\textbf{Lecturer:} Here is the problem. CF$_2$ radicals of mass $m=50$ amu are a trace species in argon at $p=50$ mTorr and $T=300$ K, between two parallel fluorocarbon-coated plates $L=10$ cm apart. Two parameters are assumed, so the results belong to this model: a loss probability per wall collision $\gamma=0.05$, and a product of diffusivity and pressure $Dp=1.5$ Pa\,m$^2$/s. The radical source is switched off. The wall loss frequency $k_w$ is the decay rate of the slowest density mode. (a) Derive a series-resistance formula for $1/k_w$. (b) Evaluate it. (c) Find its error.

Take the plates as laterally unbounded and the gas as uniform and at rest. The radicals obey Fick's law up to the wall and do not react in the gas. The coating returns the fraction $1-\gamma$ of those that strike it and releases no other CF$_2$.

\textbf{Student:} Why not multiply the impingement flux $n\bar v/4$ by $\gamma$, with $n$ the density and $\bar v$ the mean speed? For volume $V$ and wall area $A$, that gives $k_0=\frac{1}{4}\gamma\bar v\,A/V$.

\textbf{Lecturer:} That takes the density as uniform and the velocities as isotropic, but an absorbing wall draws a net flux $J=nu$, with drift speed $u$. As our last premise, let the velocity component $w$ toward the wall follow a drifting Maxwellian, linearised in $u$:
\begin{equation}
f(w)=n\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mw^2/2k_BT}\left(1+\frac{muw}{k_BT}\right).
\end{equation}
The flux striking the wall is then
\begin{equation}
\Gamma=\int_0^\infty wf\,dw=\frac{n\bar v}{4}+\frac{J}{2},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}.
\end{equation}
The net flux is the part that is lost, $J=\gamma\Gamma$. Solving for $J$ gives, at the wall,
\begin{equation}
J=sn,\qquad s=\frac{\gamma\bar v}{2(2-\gamma)}.
\end{equation}

\textbf{Student:} So $1/s$ is a surface resistance. But resistances add when the same flux crosses both, and here the flux grows from zero at the midplane.

\textbf{Lecturer:} Then we solve the diffusion equation. Put the plates at $z=\pm a$, with $a=L/2$. Counting both plates in $A$, we have $V/A=a$. The density obeys
\begin{equation}
\frac{\partial n}{\partial t}=D\frac{\partial^2n}{\partial z^2},\qquad \mp D\frac{\partial n}{\partial z}=sn\quad\mbox{at }z=\pm a.
\end{equation}
By the Sturm--Liouville theorem the slowest mode has no node, so $n\propto\cos(xz/a)\,e^{-k_wt}$ with $0<x<\pi/2$. Substitution gives
\begin{equation}
k_w=\frac{Dx^2}{a^2},\qquad x\tan x=B,\qquad B=\frac{sa}{D}.
\label{eq:mode}
\end{equation}
Since $a/s=(a^2/D)\cot x/x$, the lifetime splits as
\begin{equation}
\frac{1}{k_w}=\frac{a^2}{D}\,g(x)+\frac{a}{s},\qquad g(x)=\frac{1}{x^2}-\frac{\cot x}{x}=\sum_{j=1}^{\infty}\frac{2}{j^2\pi^2-x^2},
\label{eq:split}
\end{equation}
where the sum is the partial-fraction expansion of the cotangent.

\textbf{Student:} But $g$ depends on $x$, and therefore on $\gamma$. Your diffusion term still contains the wall.

\textbf{Lecturer:} Within limits. Each term of the sum rises with $x$, so $g$ climbs from $1/3$ at $x\to0$ to $4/\pi^2$ at $x=\pi/2$. The ratio of the diffusion term to the surface term is $Bg$. For $B\to\infty$ diffusion dominates and $g\to4/\pi^2$; for $B\to0$ the diffusion term drops out. Replacing $g$ by $4/\pi^2$ therefore preserves both limits. With the diffusion length $\Lambda=2a/\pi=L/\pi$, this defines the series estimate $k_s$ and answers (a):
\begin{equation}
\frac{1}{k_w}\approx\frac{1}{k_s}=\frac{\Lambda^2}{D}+\frac{2V(2-\gamma)}{A\bar v\gamma}.
\label{eq:series}
\end{equation}

\textbf{Student:} With $\gamma$ as low as 0.05, can't I drop the first term?

\textbf{Lecturer:} Do (b) and see. The pressure is 6.67 Pa, so $D=0.225$ m$^2$/s. Also $\bar v=356$ m/s, $s=4.57$ m/s and $\Lambda=0.0318$ m. The two times are
\begin{equation}
\frac{\Lambda^2}{D}=\frac{(0.0318\,\mathrm{m})^2}{0.225\,\mathrm{m^2/s}}=4.50\,\mathrm{ms},
\end{equation}
\begin{equation}
\frac{2V(2-\gamma)}{A\bar v\gamma}=\frac{a}{s}=\frac{0.0500\,\mathrm{m}}{4.57\,\mathrm{m/s}}=10.94\,\mathrm{ms}.
\end{equation}
Their sum is 15.4 ms, so $k_s=64.7$ s$^{-1}$. The surface term is the larger, but diffusion supplies 29\% of the sum.

\textbf{Student:} Then we are in neither limit, and the replacement of $g$ needs checking.

\textbf{Lecturer:} That is (c). Here $B=1.02$, and Eq.~(\ref{eq:mode}) has the root $x=0.865$, giving $k_w=67.4$ s$^{-1}$. The series formula overestimates the lifetime by 4.0\%.

\textbf{Student:} Another $\gamma$ or another pressure could be much worse.

\textbf{Lecturer:} Subtract Eq.~(\ref{eq:split}) from the series lifetime in Eq.~(\ref{eq:series}) and multiply by $k_w$. The relative error of the lifetime is
\begin{equation}
\delta=\frac{k_w}{k_s}-1=x^2\left[\frac{4}{\pi^2}-g(x)\right]=\frac{4x^2}{\pi^2}-1+x\cot x.
\end{equation}
It vanishes at both ends of the interval and is positive between them. Each term $x^2/(j^2\pi^2-x^2)$ is convex in $x^2$, so $\delta$ is concave in $x^2$ and has a single maximum. Setting $d\delta/dx=0$ gives $x=1.15$, or $B=2.55$, where $\delta=5.1$\%. For parallel plates under our premises, that is the largest error at any $\gamma$, $D$ and gap.

The relative error $\delta$ of the lifetime is plotted here against $B=sa/D$, the only parameter on which it depends. It falls to zero at small $B$, where the surface limits the loss, and at large $B$, where diffusion does. Our case, $B=1.02$ with $\delta=4.0$\%, lies a little on the surface side of the peak, which reaches 5.1\% where the two resistances are comparable.

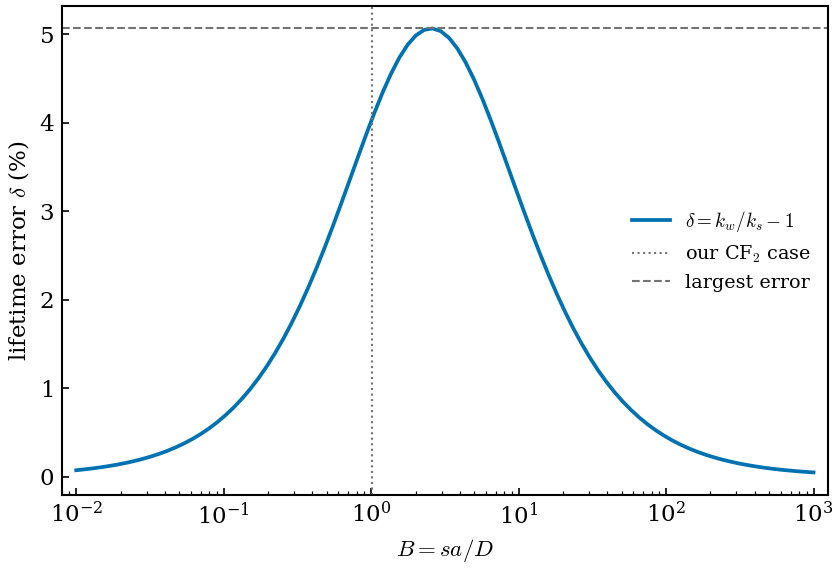

\textbf{Student:} And how far off was my $k_0$?

\textbf{Lecturer:} It is 89.1 s$^{-1}$, which is 32\% above $k_w$. Equation~(\ref{eq:mode}) can be written $k_w=(s/a)\,x\cot x$, so
\begin{equation}
\frac{k_w}{k_0}=\frac{2}{2-\gamma}\,x\cot x.
\end{equation}
The first factor, 1.026, is the gain in impingement from the drift. The second, 0.737, is the wall density $\cos x$ divided by the mean density $\sin x/x$. Your estimate is too high because the radicals are depleted next to the wall.